# Breit–Rabi levels and clock transitions of a donor

This page derives the spin levels of a donor with one bound electron and one nuclear spin, and then finds the fields at which a transition frequency is stationary. The last problem treats an arsenic donor in silicon.

## Conventions

- The electron has $S=1/2$, the nucleus has spin $I\ge 1/2$, and the hyperfine coupling $A>0$ is isotropic. Spin operators are dimensionless.
- Energies are divided by Planck's constant, so $E$, $A$ and $f$ are frequencies. The gyromagnetic ratios $\gamma_e,\gamma_n>0$ are frequencies per field.
- The field $B>0$ points along $z$, and
$$H=\gamma_e B S_z-\gamma_n B I_z+A\,\mathbf S\cdot\mathbf I .$$
- Abbreviations: $w=(\gamma_e+\gamma_n)B$, $x=w/A$, $k=I+\tfrac12$, $s_m=\sqrt{k^2-m^2}$, $\delta=\gamma_n/(\gamma_e+\gamma_n)$.
- A **clock transition** is a transition with $df/dB=0$ at some $B>0$.

## Problem 1: The two-state blocks

Show that $m=m_S+m_I$ is conserved, and find the levels for $|m|\le I-\tfrac12$.

**Solution.** Write $\mathbf S\cdot\mathbf I=S_zI_z+\tfrac12(S_+I_-+S_-I_+)$. Each term leaves $m_S+m_I$ unchanged, so $H$ splits into blocks of fixed $m$. For $|m|\le I-\tfrac12$ a block contains the two states $|\uparrow,m-\tfrac12\rangle$ and $|\downarrow,m+\tfrac12\rangle$, labelled by the electron spin and $m_I$. The diagonal elements are
$$\tfrac12\gamma_eB-\gamma_nB(m-\tfrac12)+\tfrac A2(m-\tfrac12),\qquad -\tfrac12\gamma_eB-\gamma_nB(m+\tfrac12)-\tfrac A2(m+\tfrac12).$$
Their mean is $-A/4-m\gamma_nB$, and half their difference is $(w+mA)/2$. The off-diagonal element is
$$\tfrac A2\sqrt{I(I+1)-(m-\tfrac12)(m+\tfrac12)}=\tfrac A2 s_m .$$
A symmetric two-by-two matrix has the eigenvalues mean $\pm\sqrt{(\text{half difference})^2+(\text{off-diagonal})^2}$. Hence
$$E_\pm(m)=-\frac A4-m\gamma_nB\pm\frac{R_m}2,\qquad R_m=\sqrt{w^2+2mAw+A^2k^2}.$$
This is the Breit–Rabi formula. Define the mixing angle $0<\theta_m<\pi$ by
$$\cos\theta_m=\frac{w+mA}{R_m},\qquad \sin\theta_m=\frac{A s_m}{R_m}.$$
The eigenstates are then
$$|+,m\rangle=\cos\tfrac{\theta_m}2|\uparrow,m-\tfrac12\rangle+\sin\tfrac{\theta_m}2|\downarrow,m+\tfrac12\rangle,$$
$$|-,m\rangle=-\sin\tfrac{\theta_m}2|\uparrow,m-\tfrac12\rangle+\cos\tfrac{\theta_m}2|\downarrow,m+\tfrac12\rangle.$$

## Problem 2: The end states and zero field

Find the levels with $m=\pm k$, and the level scheme at $B=0$.

**Solution.** Each of these blocks holds one state, $|\uparrow,I\rangle$ or $|\downarrow,-I\rangle$, so its energy is the diagonal element:
$$E(\pm k)=\frac{AI}2\pm\left(\frac{\gamma_e}2-\gamma_nI\right)B .$$
The Breit–Rabi formula reproduces $E(k)$ with the plus sign. For $m=-k$ the root is $R_{-k}=|w-Ak|$, and the formula gives $E(-k)$ with the plus sign for $w<Ak$ and with the minus sign for $w>Ak$. The state itself does not change at $w=Ak$.

At $B=0$ every root equals $Ak$. The levels collapse to $AI/2$, with $2I+2$ states, and $-A(I+1)/2$, with $2I$ states. Their separation is $A(I+\tfrac12)$.

## Problem 3: Slopes and the clock condition

Express $dE/dB$ by $\langle S_z\rangle$, and state when a transition has zero slope.

**Solution.** The Hellmann–Feynman theorem gives $dE/dB=\gamma_e\langle S_z\rangle-\gamma_n\langle I_z\rangle$. Since $\langle I_z\rangle=m-\langle S_z\rangle$,
$$\frac{dE}{dB}=(\gamma_e+\gamma_n)\langle S_z\rangle-m\gamma_n .$$
The eigenstates of Problem 1 have $\langle S_z\rangle=\pm\tfrac12\cos\theta_m$, and the end states have $\langle S_z\rangle=\pm\tfrac12$. For a transition between levels $a$ and $b$, $df/dB=0$ therefore means
$$\langle S_z\rangle_a-\langle S_z\rangle_b=\delta\,(m_a-m_b).$$
For $m_a=m_b$ the two spin projections coincide. For $|m_a-m_b|=1$ they differ by $\delta$, which is small when $\gamma_n\ll\gamma_e$.

## Problem 4: EPR-type lines that conserve $m$

Put $|+,m\rangle$ and the end state $m=k$ in an upper set, and $|-,m\rangle$ and the end state $m=-k$ in a lower set. As $B\to\infty$, $\langle S_z\rangle$ tends to $+\tfrac12$ in the upper set and to $-\tfrac12$ in the lower one. An EPR-type line joins one level of each set, and $f$ is the upper-set energy minus the lower-set energy. A drive that couples to the electron spin changes $m$ by 0 through $S_z$ and by $\pm1$ through $S_x,S_y$. Find the clock transitions with $\Delta m=0$.

**Solution.** The frequency is $f=E_+(m)-E_-(m)=R_m$. Completing the square,
$$R_m=\sqrt{(w+mA)^2+A^2s_m^2},$$
which has its minimum at
$$w=-mA,\qquad f=A\sqrt{k^2-m^2}.$$
A positive field requires $m<0$. Together with $m\ge-(I-\tfrac12)$ this requires $I\ge1$. At the minimum $\theta_m=\pi/2$, so both levels have $\langle S_z\rangle=0$. The curvature there is
$$\frac{d^2f}{dB^2}=\frac{(\gamma_e+\gamma_n)^2}{A s_m}.$$

## Problem 5: Twin lines that change $m$ by one

Take two neighbouring two-state blocks, $m$ and $m-1$. Find where the mean frequency of the two EPR-type lines between them is stationary.

**Solution.** The Breit–Rabi formula gives
$$(+,m)\leftrightarrow(-,m-1):\quad f=\bar f-\gamma_nB,$$
$$(+,m-1)\leftrightarrow(-,m):\quad f=\bar f+\gamma_nB,$$
with $\bar f=(R_m+R_{m-1})/2$. The mean $\bar f$ is stationary when
$$G(x)\equiv\cos\theta_m+\cos\theta_{m-1}=0 .$$
This is the point where the $\langle S_z\rangle$ of the two levels of each line coincide. Equal and opposite cosines mean equal and opposite cotangents:
$$\frac{x+m}{s_m}=-\frac{x+m-1}{s_{m-1}}\quad\Rightarrow\quad x_0=-m+\frac{s_m}{s_m+s_{m-1}} .$$
At $x_0$ both cotangents have the magnitude $1/(s_m+s_{m-1})$, so
$$\bar f(x_0)=\frac A2\sqrt{(s_m+s_{m-1})^2+1}.$$
The fraction in $x_0$ lies between 0 and 1. Thus $x_0>0$ for $m\le0$ and $x_0<0$ for $m\ge1$. For $m=\tfrac12$ the fraction is $\tfrac12$ and $x_0=0$. A stationary mean at $B>0$ needs $m\le0$ and $m-1\ge-(I-\tfrac12)$, hence $I\ge\tfrac32$.

## Problem 6: Lines from the end states, and the bound on $I$

Assume $\gamma_e>2I\gamma_n$. Show that EPR-type lines with $|\Delta m|=1$ that involve an end state have no clock point, and that $I=\tfrac12$ has no EPR-type clock transition.

**Solution.** The two lines are $(k)\leftrightarrow(-,k-1)$ and $(+,-k+1)\leftrightarrow(-k)$. By Problem 3 both have
$$\frac{df}{dB}=\frac{\gamma_e+\gamma_n}2\,(1+\cos\theta_{m'})-\gamma_n,$$
with $m'=k-1$ and $m'=-(k-1)$ respectively. Since $d\cos\theta_m/dx=s_m^2A^3/R_m^3>0$, the cosine exceeds its zero-field value $m'/k$, which is at least $-(k-1)/k$. Therefore
$$\frac{df}{dB}>\frac{\gamma_e+\gamma_n}{2k}-\gamma_n=\frac{\gamma_e-2I\gamma_n}{2I+1}>0 .$$
For $I=\tfrac12$ there is a single two-state block, $m=0$. Its $\Delta m=0$ line is stationary at $B=0$, and every line with $|\Delta m|=1$ involves an end state. So an EPR-type clock transition needs $I>\tfrac12$. The case $I=1$ has one, by Problem 4 with $m=-\tfrac12$.

## Problem 7: Can the clock transitions be driven?

Find the electron-spin matrix elements at the points of Problems 4 and 5.

**Solution.** For $\Delta m=0$ the eigenstates give
$$\langle-,m|S_z|+,m\rangle=-\tfrac12\sin\theta_m,$$
which has magnitude $\tfrac12$ at the clock point. An oscillating field along $z$ drives this line.

For the twin lines,
$$|\langle-,m-1|S_-|+,m\rangle|=\cos\tfrac{\theta_m}2\cos\tfrac{\theta_{m-1}}2,$$
$$|\langle+,m-1|S_-|-,m\rangle|=\sin\tfrac{\theta_m}2\sin\tfrac{\theta_{m-1}}2 .$$
At $x_0$ the angles add up to $\pi$, and both products equal $\tfrac12\sin\theta_m$. An oscillating field perpendicular to $z$ drives both lines, with equal electron-spin matrix elements.

## Problem 8: The nuclear Zeeman term separates the twins

Find the clock points of the two lines of Problem 5 to first order in $\delta$, for $x_0>0$.

**Solution.** Setting $d(\bar f\mp\gamma_nB)/dB=0$ gives
$$G(x)=\pm2\delta,$$
with the upper sign for $(+,m)\leftrightarrow(-,m-1)$. Both cosines rise with $x$, so $G$ is monotonic and each line has at most one clock point. Since $\bar f''>0$, it is a minimum. Linearising about $x_0$,
$$x_\pm\simeq x_0\pm\frac{2\delta}{G'(x_0)},\qquad G'(x_0)=\frac{1/s_m+1/s_{m-1}}{\left[1+(s_m+s_{m-1})^{-2}\right]^{3/2}} .$$
Because $\bar f$ is stationary at $x_0$, its own change is of second order in $\delta$. The two minimum frequencies therefore differ by $2\gamma_nB_0$ to first order, where $B_0=x_0A/(\gamma_e+\gamma_n)$. The curvature of either line is
$$\frac{d^2f}{dB^2}=\frac{(\gamma_e+\gamma_n)^2}{2A}\,G'(x).$$

## Problem 9: Arsenic donor in silicon

Model a neutral arsenic donor in silicon by the Hamiltonian above with $I=\tfrac32$. Use the assumed parameters $A=$ 200 MHz, $\gamma_n=$ 7 MHz/T and an electron $g$ factor of 2, with $\gamma_e=g\mu_B/h$. Find all EPR-type clock transitions with $|\Delta m|\le1$, and the frequency shift when the field is off by 0.01 mT.

**Solution.** Here $k=2$, and the two-state blocks are $m=-1,0,1$. The parameters give $\gamma_e=$ 27.99 GHz/T and $\delta=$ 2.50 × 10⁻⁴, so $\gamma_e>3\gamma_n$ and Problem 6 excludes the lines from the end states.

**$\Delta m=0$.** Only $m=-1$ gives a positive field: $w=A$ and $f=\sqrt3\,A$.

**$|\Delta m|=1$, blocks 1 and 0.** At $B=0$ the sum $G$ equals $\tfrac12$, and it rises with field. Since $2\delta<\tfrac12$, the condition $G=\pm2\delta$ is never met.

**$|\Delta m|=1$, blocks 0 and $-1$.** With $s_0=2$ and $s_{-1}=\sqrt3$,
$$x_0=\frac{2}{2+\sqrt3}=4-2\sqrt3,\qquad \bar f(x_0)=\frac{\sqrt6+\sqrt2}{2}\,A .$$
This is $B_0=$ 3.83 mT and $\bar f=$ 386.4 MHz. The sum $G$ rises from $-\tfrac12$ at zero field towards 2, so it passes $+2\delta$ and $-2\delta$ once each, and both twins have a clock point. Problem 8 puts them 0.00368 mT above and below $B_0$, with minimum frequencies that differ by 53.6 kHz.

Solving $G=\pm2\delta$ numerically for the twins completes the list:

| Line | $B$ (mT) | $f$ (MHz) | $d^2f/dB^2$ (MHz/mT²) |
|---|---|---|---|
| $(+,0)\leftrightarrow(-,-1)$ | 3.8316 | 386.344 | 1.90 |
| $(+,-1)\leftrightarrow(-,0)$ | 3.8242 | 386.397 | 1.90 |
| $(+,-1)\leftrightarrow(-,-1)$ | 7.1430 | 346.410 | 2.26 |

At $x_0$ the twins have an $S_-$ matrix element of magnitude $\tfrac12\sin\theta_0=$ 0.483.

The $\Delta m=0$ line $(+,-1)\leftrightarrow(-,-1)$ has its minimum at a higher field and a lower frequency than the line $(+,0)\leftrightarrow(-,-1)$, which changes $m$ by one. Both frequencies are plotted against $B$ for $I=\tfrac32$, $A=$ 200 MHz, $\gamma_n=$ 7 MHz/T and $g=$ 2, with the clock points marked. The second twin is left out because it lies only $2\gamma_nB$ above the first.

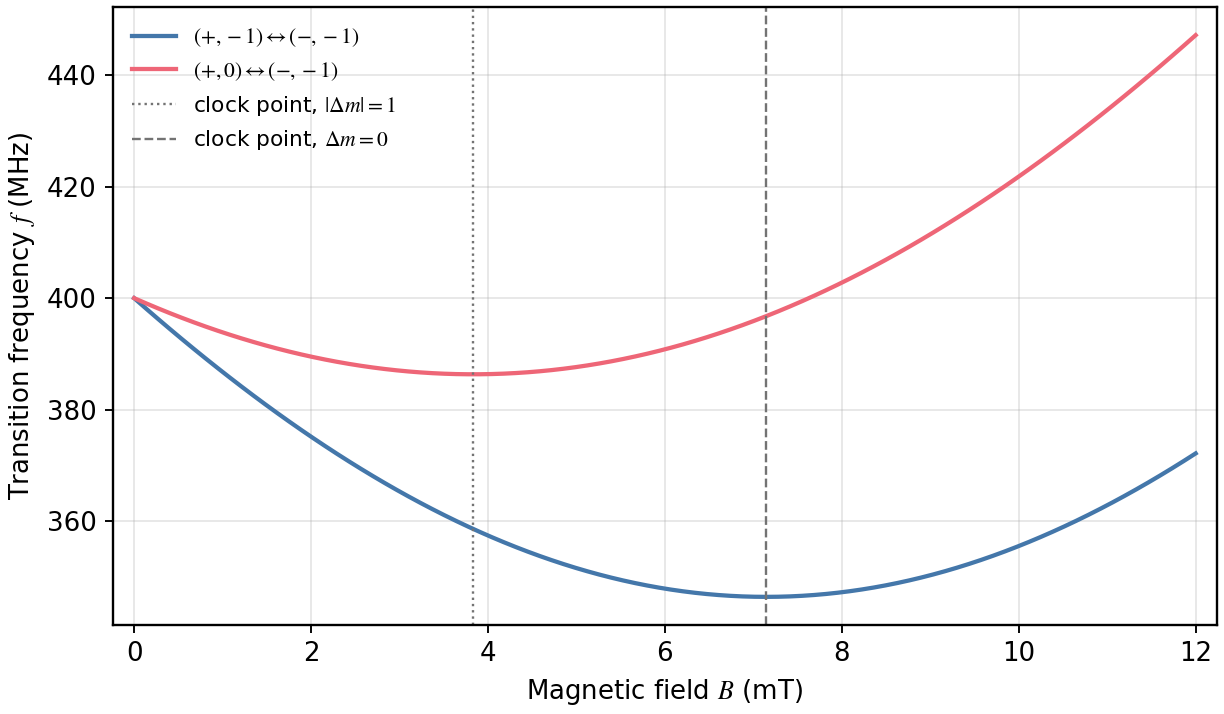

**Field error.** At the clock point of $(+,0)\leftrightarrow(-,-1)$ the linear shift vanishes. To second order, an offset $\Delta B=$ 0.01 mT shifts the line by $\tfrac12(d^2f/dB^2)\,\Delta B^2=$ 95.2 Hz. At the same field, the line from the end state $m=2$ to $(-,1)$ has the slope of Problem 6 with $m'=1$. To first order it shifts by 233 kHz. In this model the clock transition reduces the shift by a factor of 2450.